# Bias and variance of a reweighted VMC energy: why does a slope from one sample stay precise?

## Question

In variational Monte Carlo I draw $M$ independent configurations $R_1,\dots,R_M$ from a density $\rho$, which need not be the square of my trial function $\Psi$. I estimate the energy as

$$\hat E=\frac{\sum_i w(R_i)\,E_L(R_i)}{\sum_i w(R_i)},\qquad w=\frac{|\Psi|^2}{\rho},\qquad E_L=\frac{H\Psi}{\Psi}.$$

This is a ratio of two random sums. What are its bias and its variance?

I also want to evaluate a second function $\Psi'=\Psi+O(\delta)$ on the same points and form the slope $(\hat E'-\hat E)/\delta$. If each energy has an error of order $1/\sqrt M$, shouldn't the error of the slope grow like $1/(\delta\sqrt M)$? Do nodes matter? I would like a derivation, with the hydrogen atom at exponents $a$ and $a+\delta$ as an example.

## Answer

Under the premises below, the bias and the variance are both of order $1/M$. On a fixed sample the error of $\hat E$ is a differentiable function of the parameter in the trial function, so subtracting two energies leaves the integral of its derivative over an interval of length $\delta$. We will show that this derivative is of order $1/\sqrt M$, which keeps the error of the slope finite.

### 1. Premises and notation

Write $\langle f\rangle=\int\rho f\,dR$ for an average over the density, $f_i=f(R_i)$ for a sampled value, and $\bar f=M^{-1}\sum_i f_i$ for a sample mean. The symbol $\mathbb E$ denotes the expectation over whole samples, and $\|Z\|=(\mathbb E Z^2)^{1/2}$.

- **P1.** The Hamiltonian $H$ is real. The function $\Psi$ is real and lies in the domain of $H$; it need not be normalised. The density $\rho$ is normalised, and $\rho$ and $\Psi$ vanish at most on a set of zero volume.
- **P2.** The $M$ points are drawn independently from $\rho$.
- **P3.** The weight $w$ is bounded, and $\langle E_L^2\rangle$ is finite.

The density cancels in $\rho w=\Psi^2$, so the variational energy is

$$E=\frac{\int\Psi H\Psi\,dR}{\int\Psi^2\,dR}=\frac{\langle wE_L\rangle}{\langle w\rangle}.$$

Define

$$u=\frac{w}{\langle w\rangle},\qquad y=u-1,\qquad x=u\,(E_L-E).$$

Then $\langle x\rangle=\langle y\rangle=0$, and by P3 there is a constant $K$ with $0\le u\le K$. Subtracting $E$ from the estimator and dividing numerator and denominator by $M\langle w\rangle$ gives its error:

$$\Delta\equiv\hat E-E=\frac{\bar x}{\bar u}=\frac{\bar x}{1+\bar y}.\tag{1}$$

### 2. Three facts about sample means

Let $\alpha$ and $\beta$ be functions of $R$ with zero mean, and let $\alpha$, $\beta$ and $\alpha\beta$ have finite mean squares. In the double sum for $\bar\alpha\bar\beta$, a term with two different indices factorises by P2 and has zero expectation. The $M$ diagonal terms give

$$\mathbb E[\bar\alpha\bar\beta]=\frac{\langle\alpha\beta\rangle}{M}.\tag{2}$$

In the fourfold sum for $\bar\alpha^2\bar\beta^2$, a term drops out if some index occurs just once. There remain $M$ terms with four equal indices and three pairings with $M(M-1)$ terms each:

$$\mathbb E[\bar\alpha^2\bar\beta^2]=\frac{\langle\alpha^2\beta^2\rangle+(M-1)\left[\langle\alpha^2\rangle\langle\beta^2\rangle+2\langle\alpha\beta\rangle^2\right]}{M^3}=O(M^{-2}).\tag{3}$$

The third fact controls small denominators in (1). Call a sample *light* if $\bar u<1/2$, and take $M\ge6$. Set any two points aside. In a light sample the other $M-2$ values of $u$ sum to less than $M/2$, so their mean is below $3/4$.

Hoeffding's inequality says that the mean of $n$ independent variables in $[0,K]$ falls at least $t$ below its expectation with probability at most $e^{-2nt^2/K^2}$. Apply it with $n=M-2$ and $t=1/4$. A function $f$ of the two points set aside is independent of the others, so

$$\mathbb E\left[f^2\,\mathbf 1_{\rm light}\right]\le\mathbb E[f^2]\;e^{-K^{-2}(M-2)/8},\tag{4}$$

where $\mathbf 1_{\rm light}$ is 1 for a light sample and 0 otherwise.

### 3. Bias and variance of one energy

Multiply (1) by $1+\bar y$, rearrange, and substitute the result into itself once:

$$\Delta=\bar x-\bar y\Delta=\bar x-\bar x\bar y+\bar y^2\Delta.\tag{5}$$

These are identities, and we need the size of $\bar y\Delta$. If the sample is not light, (1) gives $|\Delta|\le2|\bar x|$. If it is light, then $|\bar y|\le1$. Also $\Delta$ is an average of the numbers $E_{L,i}-E$ with nonnegative weights that sum to one, so $\Delta^2\le\sum_i(E_{L,i}-E)^2$. Using (3) for the first case and (4) for the second,

$$\|\bar y\Delta\|^2\le4\,\mathbb E[\bar x^2\bar y^2]+M\left\langle(E_L-E)^2\right\rangle e^{-K^{-2}(M-2)/8}=O(M^{-2}).\tag{6}$$

**Bias.** Take the expectation of the last form of (5). The first term gives zero. The second gives $-\langle xy\rangle/M$ by (2), where

$$\langle xy\rangle=\langle xu\rangle-\langle x\rangle=\left\langle u^2(E_L-E)\right\rangle.$$

By the Cauchy–Schwarz inequality the third is at most $\|\bar y\|\,\|\bar y\Delta\|=O(M^{-3/2})$ in magnitude. Therefore

$$\boxed{\;\mathbb E\hat E-E=-\frac{\left\langle w^2(E_L-E)\right\rangle}{M\langle w\rangle^2}+O(M^{-3/2})\;}\tag{7}$$

**Variance.** Square the first form of (5):

$$\mathbb E\Delta^2=\mathbb E\bar x^2-2\,\mathbb E[\bar x\,\bar y\Delta]+\|\bar y\Delta\|^2.$$

The first term is $\langle x^2\rangle/M$. The second is $O(M^{-3/2})$ by Cauchy–Schwarz and (6), and the third is $O(M^{-2})$. The squared bias, which must be subtracted, is also $O(M^{-2})$. Hence

$$\boxed{\;\operatorname{Var}\hat E=\frac{\left\langle w^2(E_L-E)^2\right\rangle}{M\langle w\rangle^2}+O(M^{-3/2})\;}\tag{8}$$

Unless $E_L$ is constant, the ratio of the bias to the standard error is thus $O(M^{-1/2})$. For direct sampling, $\rho\propto\Psi^2$, we have $u=1$ and $\Delta=\bar x$. The bias then vanishes and the variance is $\sigma^2/M$ for every $M$, where $\sigma^2$ is the variance of $E_L$ in the normalised density $\Psi^2$.

### 4. Two energies on the same sample

Connect the two functions by a family $\Psi_\lambda$, with $\Psi_0=\Psi$ and $\Psi_\delta=\Psi'$, where $0\le\lambda\le\delta_0$ and $0<\delta\le\delta_0$. A dot denotes $\partial/\partial\lambda$, and $\ell=\dot\Psi/\Psi$. The quantities of section 1 now depend on $\lambda$, which appears as a subscript where needed. We add two premises.

- **P4.** Each $\Psi_\lambda$ satisfies P1 and is nodeless. Both $\ln\Psi_\lambda$ (with the sign chosen so that $\Psi_\lambda>0$) and $E_L$ are continuously differentiable in $\lambda$ at almost every $R$. The density $\rho$ and the sample do not depend on $\lambda$.
- **P5.** The weights $w_\lambda$ have a common upper bound. A single function $F(R)\ge1$ with finite $\langle F^2\rangle$ bounds $|\ell|$, $|E_L|$, $|\dot E_L|$ and $|\ell E_L|$ for all $\lambda$.

By dominated convergence, P5 lets us differentiate under the averages. The mean weight $\langle w\rangle$ is then continuous and positive on a closed interval, so one $K$ serves for all $\lambda$. From $\dot w=2\ell w$ we get

$$\dot u=2u\left(\ell-\langle u\ell\rangle\right),\qquad \dot x=u\left[2\left(\ell-\langle u\ell\rangle\right)(E_L-E)+\dot E_L-\dot E\right].\tag{9}$$

Both have zero mean, because $\langle u\rangle=1$ and $\langle x\rangle=0$ at every $\lambda$. By P5, each of $x$, $\dot u$, $\dot x$ and $x\dot u$ is bounded in magnitude by a constant times $F$.

To divide by $\delta$ later, we need a remainder that itself carries a factor $\delta$. So differentiate $\bar u\Delta=\bar x$ and solve for $\dot\Delta$:

$$\dot\Delta-\overline{\dot x}=-\frac{\bar y\;\overline{\dot x}+\overline{\dot u}\;\Delta}{\bar u}.\tag{10}$$

If the sample is not light, the right side is at most $2|\bar y\,\overline{\dot x}|+4|\overline{\dot u}\,\bar x|$ in magnitude. Each term is a product of two sample means of zero-mean functions, so (3) makes its mean square $O(M^{-2})$.

For light samples use the normalised weights $p_i=w_i/\sum_jw_j$. Their derivatives are $\dot p_i=2p_i(\ell_i-\sum_jp_j\ell_j)$, so differentiating $\Delta=\sum_ip_iE_{L,i}-E$ gives

$$\dot\Delta=\sum_ip_i\left(\dot E_{L,i}+2\ell_iE_{L,i}\right)-2\sum_{i,j}p_ip_j\,\ell_jE_{L,i}-\dot E.\tag{11}$$

Since $0\le p_i\le1$, both $|\dot\Delta|$ and $|\overline{\dot x}|$ are bounded by a constant times $\sum_iF_i+\sum_{i\ne j}F_iF_j$. This bound has $M^2$ terms, each involving at most two points, and its square is at most $M^2$ times the sum of their squares. By (4), light samples contribute at most a constant times $M^4e^{-K^{-2}(M-2)/8}$ to the mean square of (10), which is again $O(M^{-2})$.

Together the two cases give $\|\dot\Delta-\overline{\dot x}\|\le C/M$, with $C$ independent of $\lambda$ and $M$. Now set $D=E_\delta-E_0$ and $\hat D=\hat E_\delta-\hat E_0$, and integrate over $\lambda$ from $0$ to $\delta$. The norm of an integral is at most the integral of the norm (Minkowski's inequality), so

$$\hat D-D=\overline{x_\delta-x_0}+\eta,\qquad\|\eta\|\le\frac{C\delta}{M}.\tag{12}$$

The same inequality, applied to $x_\delta-x_0=\int_0^\delta\dot x\,d\lambda$, gives

$$V(\delta)\equiv\left\langle(x_\delta-x_0)^2\right\rangle\le\delta^2\sup_\lambda\langle\dot x^2\rangle.$$

The first term of (12) has zero expectation and variance $V/M$. Bounding its covariance with $\eta$ by Cauchy–Schwarz, we obtain

$$\boxed{\;\operatorname{Var}\hat D=\frac{V(\delta)}{M}+O\!\left(\delta^2M^{-3/2}\right),\qquad\mathbb E\hat D-D=O\!\left(\frac{\delta}{M}\right)\;}\tag{13}$$

The constants implied here depend on neither $\delta$ nor $M$. **The root-mean-square error of the energy difference is $O(\delta)/\sqrt M$.** The leading term of its bias is the difference of (7) for the two functions.

### 5. The slope as $\delta\to0$

Let $g$ be $\dot x$ at $\lambda=0$. The quotient $(x_\delta-x_0)/\delta$ tends to $g$ and is bounded by a constant times $F$, so $V/\delta^2\to\langle g^2\rangle$ by dominated convergence. In the same way, the bound below (11) shows that at fixed $M$ the error $(\hat D-D)/\delta$ converges in mean square to $\dot\Delta$ at $\lambda=0$. Dividing (13) by $\delta^2$ therefore gives

$$\boxed{\;\lim_{\delta\to0}\operatorname{Var}\frac{\hat D}{\delta}=\frac{\langle g^2\rangle}{M}+O(M^{-3/2})\;}\tag{14}$$

which is finite under P1–P5.

If we sample $\rho\propto\Psi_0^2$, then $u_0=1$ and (9) reduces to

$$g=2\left(\ell-\langle\ell\rangle\right)(E_L-E)+\dot E_L-\dot E,\tag{15}$$

with everything taken at $\lambda=0$. Equation (10) becomes $\dot\Delta=\bar g-\overline{\dot u}\,\bar x$, and (2) gives the limiting bias of the slope with no remainder:

$$\lim_{\delta\to0}\frac{\mathbb E\hat D-D}{\delta}=-\frac2M\left\langle\left(\ell-\langle\ell\rangle\right)(E_L-E)\right\rangle.\tag{16}$$

The growth you expected occurs with two *independent* runs, each sampling its own $\Psi^2$ with $M$ points. Their variances add:

$$\operatorname{Var}\frac{\hat D_{\rm ind}}{\delta}=\frac{\sigma_0^2+\sigma_\delta^2}{M\delta^2}.\tag{17}$$

This diverges as $\delta\to0$ if $\sigma_0>0$. On a shared sample, the cross term in $V=\langle x_\delta^2\rangle-2\langle x_0x_\delta\rangle+\langle x_0^2\rangle$ cancels the contributions of order $\delta^0$ and $\delta^1$.

**The role of nodes.** Suppose instead that $\Psi$ has a node that moves with $\lambda$, while $\rho\propto\Psi_0^2$ and both $E$ and $\langle w\rangle$ remain differentiable. Let $z$ be the signed distance from a patch of the nodal surface, with $\Psi\simeq\kappa z$ and $\kappa\ne0$. Take $H\Psi$, $\dot\Psi$ and $H\dot\Psi$ to be continuous there, the first two with nonzero values $A$ and $B$. As $z\to0$,

$$E_L\simeq\frac{A}{\kappa z},\qquad\ell\simeq\frac{B}{\kappa z},\qquad\dot E_L=\frac{H\dot\Psi}{\Psi}-\ell E_L\simeq-\frac{AB}{\kappa^2z^2}.$$

Then (15) gives $g\simeq AB/(\kappa z)^2$. With $\rho\propto z^2$, the integrand of $\langle g^2\rangle$ behaves as $z^{-2}$ and the integral diverges. P4 excludes this case.

### 6. The hydrogen atom

Use atomic units (energies in hartree, lengths in bohr) and a fixed nucleus, so that $H=-\tfrac12\nabla^2-1/r$. Take $\Psi_\lambda=e^{-(a+\lambda)r}$ with $a>0$, sample $\Psi_0^2$, and write $b=a+\delta$ with $\delta>0$.

For a general exponent $k$, the normalised radial density is $\rho_k=4k^3r^2e^{-2kr}$. Its moments follow from $\int_0^\infty r^ne^{-2kr}dr=n!/(2k)^{n+1}$:

$$\langle r^{-2}\rangle_k=2k^2,\qquad\langle r^{-1}\rangle_k=k,\qquad\langle r\rangle_k=\frac{3}{2k},\qquad\langle r^2\rangle_k=\frac{3}{k^2}.$$

Since $\nabla^2e^{-kr}=(k^2-2k/r)\,e^{-kr}$,

$$E_L=-\frac{k^2}{2}+\frac{k-1}{r},\qquad E=\frac{k^2}{2}-k,\qquad E_L-E=(k-1)\left(\frac1r-k\right).$$

The variance of $1/r$ is $k^2$, so $\sigma^2=(k-1)^2k^2$. The slope to be estimated is $D/\delta=a-1+\delta/2$.

The premises hold: $\Psi_\lambda$ is positive and $w_\lambda\propto e^{-2\lambda r}$ is bounded. The functions $\ell=-r$, $E_L$, $\dot E_L$ and $\ell E_L$ are all bounded by a multiple of $1+r+1/r$, which has a finite mean square in $\rho_a$.

The normalised weight is $u_\delta=(b/a)^3e^{-2\delta r}$. Each factor of it shifts the exponent of the density by $\delta$:

$$\rho_a\,u_\delta=\rho_b,\qquad\rho_a\,u_\delta^2=Q\,\rho_c,\qquad c=a+2\delta,\qquad Q=\left(\frac{b^2}{ac}\right)^3.$$

In $\rho_c$ the function $1/r-b$ has mean $c-b=\delta$ and mean square $c^2+\delta^2$. To leading order in $1/M$, (7) and (8) become

$$\mathbb E\hat E_\delta-E_\delta=-\frac{Q\,(b-1)\,\delta}{M},\qquad\operatorname{Var}\hat E_\delta=\frac{Q\,(b-1)^2(c^2+\delta^2)}{M}.\tag{18}$$

Because $\hat E_0$ is unbiased, the slope has the leading bias $-Q(b-1)/M$. This tends to $-(a-1)/M$ as $\delta\to0$, in agreement with (16).

The cross term contains one factor of $u_\delta$, so it is an average in $\rho_b$:

$$\langle x_0x_\delta\rangle=(a-1)(b-1)\left\langle\left(\frac1r-a\right)\left(\frac1r-b\right)\right\rangle_b=(a-1)(b-1)\,b^2.$$

Therefore

$$V=Q\,(b-1)^2(c^2+\delta^2)-2(a-1)(b-1)\,b^2+(a-1)^2a^2.\tag{19}$$

For the limit, insert $\ell=-r$, $\dot E_L=1/r-a$ and $\dot E=a-1$ into (15). With $s=ar$ the terms collect into

$$g=(4a-3)\left(\frac1s-1\right)+2(a-1)\left(s-\frac32\right).$$

By the moments above, $1/s$ has variance $1$, $s$ has variance $3/4$, and their covariance is $-1/2$. Thus

$$\langle g^2\rangle=(4a-3)^2+3(a-1)^2-2(4a-3)(a-1)=1+6(a-1)+11(a-1)^2,\tag{20}$$

which is also the coefficient of $\delta^2$ in the expansion of (19).

### 7. Numerical illustration

Take $a$ = 1.2 bohr⁻¹ and $M$ = 10000. All shared-sample biases and standard errors below are the leading terms in $1/M$.

For $\delta$ = 0.1 bohr⁻¹ the variational energy is $E_\delta$ = −0.455 hartree. By (18), its reweighted estimate has a standard error of 0.00425 hartree and a bias of −3.05 × 10⁻⁶ hartree.

The table gives the slope, its bias and its standard error, all in hartree·bohr. The shared-sample columns use (18) to (20), and the last column uses (17).

| $\delta$ (bohr⁻¹) | Slope $D/\delta$ | Bias, shared sample | Standard error, shared sample | Standard error, independent runs |
|---|---|---|---|---|
| 0.1 | 0.2500 | −3.05 × 10⁻⁵ | 0.0188 | 0.0458 |
| 0.01 | 0.2050 | −2.10 × 10⁻⁵ | 0.0165 | 0.350 |
| 0.001 | 0.2005 | −2.01 × 10⁻⁵ | 0.0163 | 3.40 |
| $\to0$ | 0.2000 | −2.00 × 10⁻⁵ | 0.0162 | diverges |

In every row the bias is less than a hundredth of the shared-sample standard error in magnitude. With independent runs the standard error exceeds the slope itself in the second and third rows. At $\delta$ = 0.001 bohr⁻¹, each independent run would need 4.4 × 10⁴ times as many points to match the shared sample, whose standard error approaches $\sqrt{\langle g^2\rangle/M}$ = 0.0162 hartree·bohr as $\delta\to0$.

The shared-sample standard error of the slope levels off at $\sqrt{\langle g^2\rangle/M}$ as $\delta$ shrinks, while that of independent runs grows like $1/\delta$. The plot shows both for hydrogen with $a$ = 1.2 bohr⁻¹ and $M$ = 10000, the first from (19) to leading order in $1/M$ and the second from (17). The curves cross near $\delta$ = 0.33 bohr⁻¹, and for the larger steps shown the independent runs are the more precise.

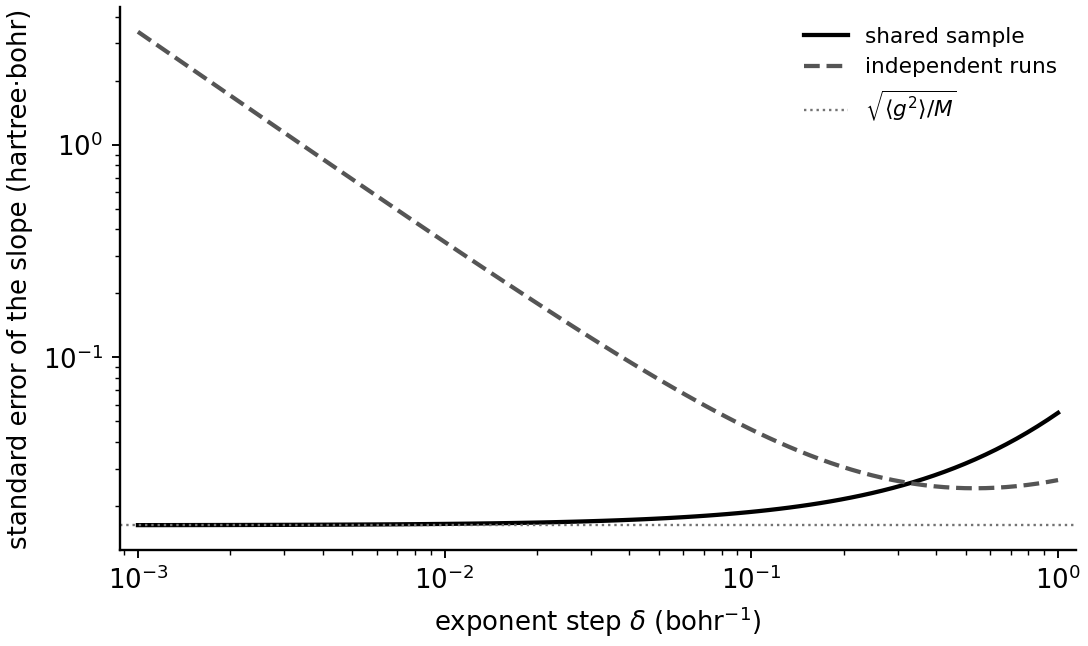

